# Heavy-hole g-factors from the Luttinger Zeeman terms

## Premises and conventions

A hole is confined in a planar dot whose growth axis $z$ lies along [001]. The axes $x$ and $y$ lie along [100] and [010]. The operators $J_x,J_y,J_z$ are the dimensionless angular momentum matrices for $J=3/2$, with $[J_x,J_y]=iJ_z$ and its cyclic permutations, and $|m\rangle$ denotes the eigenstate of $J_z$ with eigenvalue $m$. The Bohr magneton $\mu_B$ is positive.

Four premises define the problem.

1. At zero field the lowest hole level is a doublet with the states $F(\mathbf r)\,|{+3/2}\rangle$ and $F(\mathbf r)\,|{-3/2}\rangle$, where $F$ is one normalised envelope function common to both. This is what "pure heavy hole" means here.
2. The doublet is separated by a finite energy from all other levels.
3. The magnetic field $\mathbf B$ is uniform.
4. The field enters through the two Luttinger Zeeman terms,

$$
H_Z = 2\kappa\mu_B\,\mathbf J\cdot\mathbf B + 2q\mu_B\left(J_x^3B_x+J_y^3B_y+J_z^3B_z\right), \tag{1}
$$

with real dimensionless parameters $\kappa$ and $q$. Terms in which the vector potential acts on the envelope are left out of the model.

Reversing the overall sign of $H_Z$, as in a change from hole energies to electron energies, exchanges the two Zeeman levels and leaves their separation unchanged. The magnitudes derived below therefore hold in either convention.

The effective g-factor for a field of magnitude $B$ in a fixed direction is defined by the level separation $\delta E$ of the doublet:

$$
g_{\rm eff}=\lim_{B\to0}\frac{\delta E}{\mu_B B}. \tag{2}
$$

The symbol $g_\perp$ belongs to a field perpendicular to the dot plane, and $g_\parallel$ to a field in the plane.

## Reduction to a two-level problem

By degenerate perturbation theory, the part of the splitting linear in $B$ follows from the matrix of $H_Z$ within the unperturbed doublet. Since $H_Z$ contains no position operator, the envelope contributes the factor $\langle F|F\rangle=1$. What remains is the $2\times2$ matrix of $H_Z$ between $|{+3/2}\rangle$ and $|{-3/2}\rangle$.

Let $\sigma_x,\sigma_y,\sigma_z$ be the Pauli matrices in this basis, with $|{+3/2}\rangle$ first. They act on a pseudospin: $\sigma_z=+1$ labels $|{+3/2}\rangle$ and $\sigma_z=-1$ labels $|{-3/2}\rangle$. Six operators have to be projected: the three components $J_i$ and their cubes.

## The out-of-plane operators

Both $J_z$ and $J_z^3$ are diagonal, with

$$
J_z|{\pm3/2}\rangle=\pm\tfrac32|{\pm3/2}\rangle,\qquad
J_z^3|{\pm3/2}\rangle=\pm\tfrac{27}{8}|{\pm3/2}\rangle .
$$

Their projections are therefore

$$
J_z\to\tfrac32\,\sigma_z,\qquad J_z^3\to\tfrac{27}{8}\,\sigma_z. \tag{3}
$$

## The in-plane operators

Introduce the ladder operators $J_\pm=J_x\pm iJ_y$, so that

$$
J_x=\frac{J_++J_-}{2},\qquad J_y=\frac{J_+-J_-}{2i}.
$$

With the standard phase choice they act as

$$
J_\pm|m\rangle=\sqrt{\tfrac{15}{4}-m(m\pm1)}\;|m\pm1\rangle. \tag{4}
$$

**Linear terms.** Each of $J_x$ and $J_y$ changes $m$ by one unit. The two heavy-hole states differ by three units, and a diagonal element requires no change. All four matrix elements within the doublet vanish:

$$
J_x\to0,\qquad J_y\to0. \tag{5}
$$

The parameter $\kappa$ consequently drops out of the linear in-plane response.

**Cubic terms, diagonal elements.** A product of three ladder operators changes $m$ by an odd number. It cannot return a state to itself, so the diagonal elements of $J_x^3$ and $J_y^3$ are zero.

**Cubic terms, off-diagonal elements.** To go from $m=-3/2$ to $m=+3/2$ in three steps, every step must raise $m$. Of the eight products in the expansion of $(J_++J_-)^3$, the single product $J_+^3$ contributes. Equation (4) gives the three successive factors

$$
\sqrt{\tfrac{15}{4}-\tfrac34}=\sqrt3,\qquad
\sqrt{\tfrac{15}{4}+\tfrac14}=2,\qquad
\sqrt{\tfrac{15}{4}-\tfrac34}=\sqrt3,
$$

and hence

$$
\langle{+3/2}|J_+^3|{-3/2}\rangle=\sqrt3\cdot2\cdot\sqrt3=6.
$$

For the $x$ component the prefactor is $(1/2)^3=1/8$, so

$$
\langle{+3/2}|J_x^3|{-3/2}\rangle=\frac68=\frac34 .
$$

For the $y$ component the prefactor is $(1/2i)^3=1/(-8i)=i/8$, so

$$
\langle{+3/2}|J_y^3|{-3/2}\rangle=\frac{6i}{8}=\frac{3i}{4}.
$$

The opposite elements follow by complex conjugation, because the cubes are Hermitian. The upper right element of $\sigma_x$ is $1$ and that of $\sigma_y$ is $-i$. Comparison gives

$$
J_x^3\to\tfrac34\,\sigma_x,\qquad J_y^3\to-\tfrac34\,\sigma_y. \tag{6}
$$

The minus sign comes from the triple raising: the phase acquired over three steps, $i$, is opposite to the phase $-i$ of a single raising step in $\sigma_y$.

## The g-matrix and its principal values

Insert (3), (5) and (6) into (1). The coefficient of $\mu_BB_z\sigma_z$ is

$$
2\kappa\cdot\frac32+2q\cdot\frac{27}{8}=3\kappa+\frac{27}{4}q,
$$

and the in-plane coefficients are $\pm2q\cdot\frac34=\pm\frac32q$. The projected Hamiltonian is

$$
H_{\rm hh}=\mu_B\left[\tfrac32q\,(B_x\sigma_x-B_y\sigma_y)+\left(3\kappa+\tfrac{27}{4}q\right)B_z\sigma_z\right]. \tag{7}
$$

Write it in the standard form

$$
H_{\rm hh}=\frac{\mu_B}{2}\,\boldsymbol\sigma\cdot\mathbf G,\qquad \mathbf G=\mathsf g\,\mathbf B .
$$

The factor $1/2$ in this form doubles the coefficients of (7):

$$
\mathsf g=\begin{pmatrix}3q&0&0\\0&-3q&0\\0&0&6\kappa+\tfrac{27}{2}q\end{pmatrix}. \tag{8}
$$

To obtain the levels, use $(\boldsymbol\sigma\cdot\mathbf G)^2=|\mathbf G|^2$, which holds for a real vector $\mathbf G$. Since $\boldsymbol\sigma\cdot\mathbf G$ is also traceless, its eigenvalues are $\pm|\mathbf G|$. The energies are $\pm\mu_B|\mathbf G|/2$, and the splitting is

$$
\delta E=\mu_B|\mathbf G|
=\mu_B\sqrt{9q^2(B_x^2+B_y^2)+\left(6\kappa+\tfrac{27}{2}q\right)^2B_z^2}. \tag{9}
$$

A field along $z$ and a field in the plane then give, by definition (2),

$$
\boxed{\;g_\perp=\left|6\kappa+\tfrac{27}{2}q\right|,\qquad g_\parallel=3|q|\;} \tag{10}
$$

The in-plane value does not depend on the direction of the field within the plane, because (9) contains $B_x$ and $B_y$ through $B_x^2+B_y^2$.

**Signs.** The splitting fixes the magnitudes in (10), while the signs in (8) depend in part on the basis. A unitary change of the doublet basis rotates the pseudospin and replaces $\mathsf g$ by $R\,\mathsf g$, with $R$ a proper rotation. A rotation by $\pi$ about the pseudospin $x$ axis, for example, reverses the second and third diagonal entries together. Since $\det R=1$, the determinant

$$
\det\mathsf g=-9q^2\left(6\kappa+\tfrac{27}{2}q\right)
$$

keeps its sign under every such change.

## A field tilted out of the plane

Let $\theta$ be the elevation of the field above the dot plane and $\varphi$ its azimuth from $x$:

$$
\mathbf B=B(\cos\theta\cos\varphi,\ \cos\theta\sin\varphi,\ \sin\theta).
$$

Equation (9) becomes

$$
g_{\rm eff}(\theta)=\sqrt{g_\parallel^2\cos^2\theta+g_\perp^2\sin^2\theta}. \tag{11}
$$

The two contributions under the root are equal at the elevation $\theta_*$ given by

$$
\tan\theta_*=\frac{g_\parallel}{g_\perp}, \tag{12}
$$

for $g_\perp\neq0$. Between $\theta_*$ and $\pi/2$ the out-of-plane contribution is the larger one, because $\tan\theta$ increases with $\theta$.

The pseudospin is quantised along $\mathbf G$, whose direction in general differs from that of the field. For $q>0$ and $6\kappa+27q/2>0$, the matrix (8) gives

$$
\mathbf G=B(g_\parallel\cos\theta\cos\varphi,\ -g_\parallel\cos\theta\sin\varphi,\ g_\perp\sin\theta).
$$

Its azimuth is $-\varphi$, and its elevation $\Theta$ obeys

$$
\tan\Theta=\frac{g_\perp}{g_\parallel}\tan\theta. \tag{13}
$$

The sensitivity to alignment follows by differentiating the square of (11). This gives $2g_{\rm eff}\,g_{\rm eff}'=2(g_\perp^2-g_\parallel^2)\sin\theta\cos\theta$, and therefore

$$
\frac{dg_{\rm eff}}{d\theta}=\frac{(g_\perp^2-g_\parallel^2)\sin\theta\cos\theta}{g_{\rm eff}(\theta)}. \tag{14}
$$

For $g_\parallel>0$ the derivative vanishes at $\theta=0$. An in-plane field is thus a stationary point of the splitting with respect to tilt.

## The first correction at finite field

The g-factors (10) describe the linear response. At finite field, an in-plane field component can also couple the heavy holes to light holes through $H_Z$. A four-state model yields the resulting correction: add the states $|{\pm1/2}\rangle$ with the same envelope $F$, at an energy $\Delta>0$ above the heavy-hole doublet, and let the field point along $x$.

Equation (4) gives, in the order $m=3/2,\,1/2,\,-1/2,\,-3/2$,

$$
J_x=\frac12\begin{pmatrix}0&\sqrt3&0&0\\\sqrt3&0&2&0\\0&2&0&\sqrt3\\0&0&\sqrt3&0\end{pmatrix}.
$$

Multiplying this matrix by itself twice gives

$$
J_x^3=\frac18\begin{pmatrix}0&7\sqrt3&0&6\\7\sqrt3&0&20&0\\0&20&0&7\sqrt3\\6&0&7\sqrt3&0\end{pmatrix}.
$$

Both matrices are unchanged when $m$ is replaced by $-m$ throughout. The combinations

$$
|h_s\rangle=\frac{|{+3/2}\rangle+s|{-3/2}\rangle}{\sqrt2},\qquad
|l_s\rangle=\frac{|{+1/2}\rangle+s|{-1/2}\rangle}{\sqrt2},\qquad s=\pm1,
$$

therefore separate the Hamiltonian into two blocks. With $b=\mu_BB$, the block for each $s$ is

$$
H_s=\begin{pmatrix}\tfrac32sqb&c\\c&\Delta+s(2\kappa+5q)b\end{pmatrix},\qquad
c=\sqrt3\left(\kappa+\tfrac74q\right)b. \tag{15}
$$

The difference of the two diagonal elements is $D_s=\Delta+s\left(2\kappa+\tfrac72q\right)b$. For fields small enough that $D_s>0$, the lower eigenvalue is

$$
E_s=\tfrac32sqb+\tfrac12\left[D_s-\sqrt{D_s^2+4c^2}\right]. \tag{16}
$$

Expanding the root in $c^2$ gives

$$
E_s=\tfrac32sqb-\frac{c^2}{D_s}+\frac{c^4}{D_s^3}-\dots
$$

The splitting needs the part that is odd in $s$. From the second term this part is, to lowest order, $s\,c^2(2\kappa+\tfrac72q)b/\Delta^2$. The third term has an odd part of order $b^5/\Delta^4$. With $c^2=3(\kappa+\tfrac74q)^2b^2$ and $2\kappa+\tfrac72q=2(\kappa+\tfrac74q)$, the signed splitting is

$$
E_+-E_-=3qb+12\left(\kappa+\tfrac74q\right)^3\frac{b^3}{\Delta^2}+O\!\left(\frac{b^5}{\Delta^4}\right). \tag{17}
$$

The linear term reproduces $g_\parallel=3|q|$. The parameter $\kappa$ enters at third order in the field, through two transitions between heavy and light holes and the Zeeman energies of both. For $q\neq0$ the ratio of the cubic to the linear term is

$$
r=\frac{4\left(\kappa+\tfrac74q\right)^3}{q}\left(\frac{\mu_BB}{\Delta}\right)^2. \tag{18}
$$

The linear result thus describes the in-plane splitting of this model when $|r|\ll1$ and $\mu_BB$ is small enough for the expansion (17).

## Numerical illustration: a Ge planar dot at a small tilt

Consider a model of a Ge planar hole dot with the assumed parameters $\kappa=$ 3.4 and $q=$ 0.07, and an assumed heavy-hole to light-hole separation $\Delta=$ 50 meV. The field has magnitude 0.1 T, its in-plane part points along $x$, and it is tilted by 1° out of the plane. The values that follow belong to this model.

Equation (10) gives the principal values

- $g_\perp=$ 21.3,
- $g_\parallel=$ 0.210.

At the stated tilt, the two contributions in (11) before squaring are

- $g_\parallel\cos\theta=$ 0.210,
- $g_\perp\sin\theta=$ 0.373.

The out-of-plane contribution is the larger of the two. This agrees with the crossover elevation from (12), $\theta_*=$ 0.564°, which lies below the applied tilt. Adding the contributions in quadrature gives

$$
g_{\rm eff}=\sqrt{g_\parallel^2\cos^2\theta+g_\perp^2\sin^2\theta},
$$

with the value 0.428. The Zeeman splitting is 0.00248 meV, which corresponds to a frequency $\delta E/h$ of 0.599 GHz. With the same field exactly in the plane, the frequency would be 0.294 GHz. The tilt multiplies it by 2.04.

By (13), the pseudospin quantisation axis stands at an elevation of 60.6°, although the field itself is raised by 1°. By (14), the frequency changes with tilt at a local rate of 0.454 GHz per degree.

The effective g-factor leaves its in-plane value $g_\parallel$ with zero slope and then approaches the rising out-of-plane contribution $g_\perp\sin\theta$. The plot shows (11) and its two contributions before squaring against the elevation of the field, with $\kappa=$ 3.4 and $q=$ 0.07 held fixed. The contributions cross at $\theta_*$, while the in-plane one stays almost constant over the whole range.

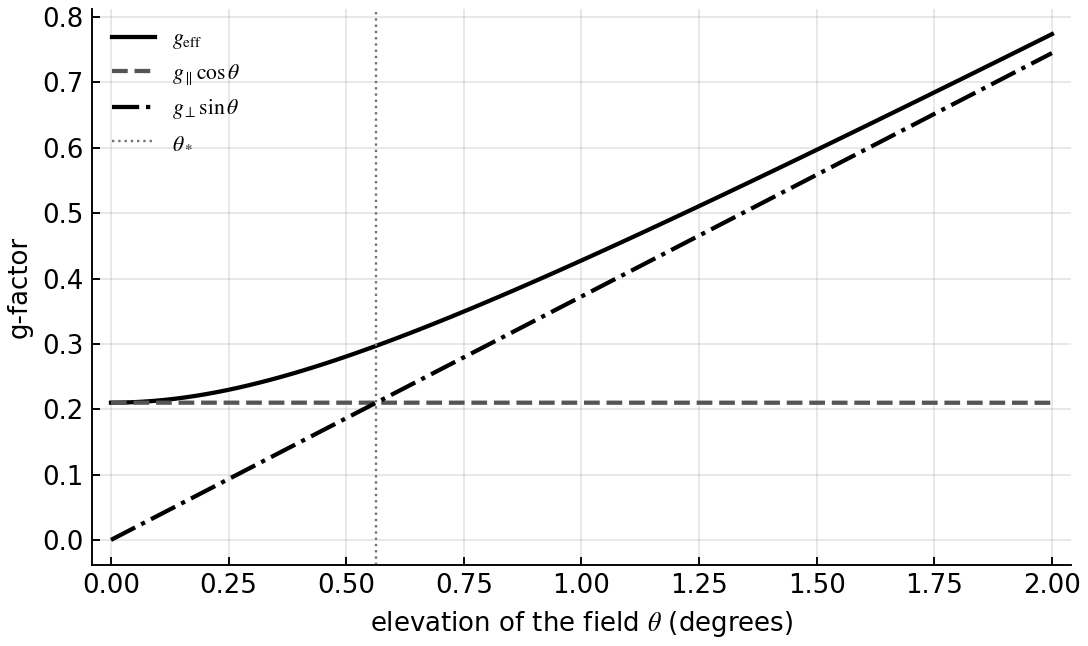

For the same field magnitude applied along $x$, the ratio (18) is $r=$ 3.3 × 10⁻⁵. Diagonalising the full four-state Hamiltonian at the actual tilt gives $\delta E/(\mu_BB)=$ 0.428, with a relative difference of 7.8 × 10⁻⁶ from the linear result. In this model, the tilted-field splitting is therefore set by the two heavy-hole g-factors, and the larger contribution comes from the small out-of-plane field component.